Mounds on a growing metal film can widen simply because atoms arrive at random. The mounds here start 10 nm wide and keep a fixed side slope, with rough values typical of iron on Fe(001). The model lets no material pass between mounds. Its full growth law is

$$w=w_0\left(1+\frac{\theta}{\theta_0}\right)^{1/4},$$

where $w$ is the width, $w_0=10$ nm the starting width, $\theta$ the further dose in layers, and $\theta_0$ a constant dose. Two shorter formulas compete with it: $w_0(1+\theta/4\theta_0)$ and $w_0(\theta/\theta_0)^{1/4}$.

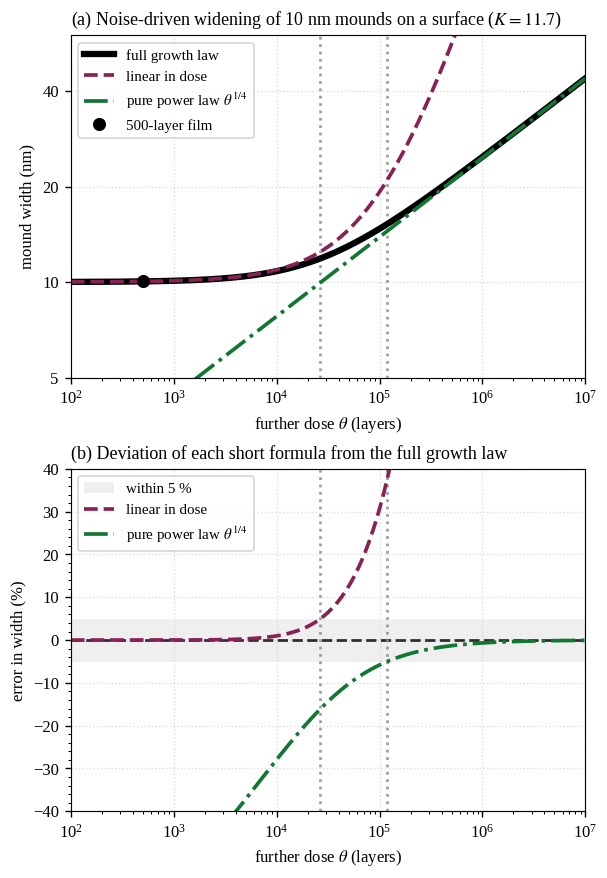

**Task.** Two grey dotted verticals run through both panels without a label. From the shapes of the curves alone, say what each one marks. Then say which formula you would use to the left of the pair, between them, and to the right.

**Line of reasoning**

1. In panel (b), follow each vertical to the edge of the grey band. At the left one, the dashed curve leaves through the top. At the right one, the dash-dotted curve enters from below. The verticals therefore mark the end of one formula's 5 % range and the start of the other's.

2. The signs fit the algebra. The full law is concave in $\theta$, so its starting tangent, the linear formula, runs above it. The pure power law drops the 1 in the bracket, and with it the starting size, so it runs below.

3. Now find $\theta_0$ in panel (a): it is the dose at which the green line passes through the starting width. That crossing lies almost on the left vertical. At $\theta=\theta_0$ the linear formula gives $1.25\,w_0$ and the full law $2^{1/4}w_0=1.189\,w_0$, an excess of 5.1 %. The linear formula thus lasts until the dose is nearly $\theta_0$ itself.

4. The power law is 5 % low when $\theta/(\theta+\theta_0)=0.95^4=0.8145$, which gives $\theta=4.4\,\theta_0$.

**Answer**

- **Linear formula:** good to 5 % up to about $2.7\times10^4$ layers.
- **Power law:** good to 5 % from about $1.2\times10^5$ layers.
- **Between them:** use the full law, or accept a larger error. Find the dose in panel (b) where the two curves stand equally far from zero. Switching formulas there keeps the error within about 11 % at every dose.

Since $\theta_0\propto w_0^4/K$ at fixed slope, mounds starting twice as wide move both limits up by a factor of 16. The rate constant $K=11.7$ comes from a simulation and may be 10 to 25 % too low. A larger $K$ would move both verticals left by the same factor, leaving their ratio unchanged.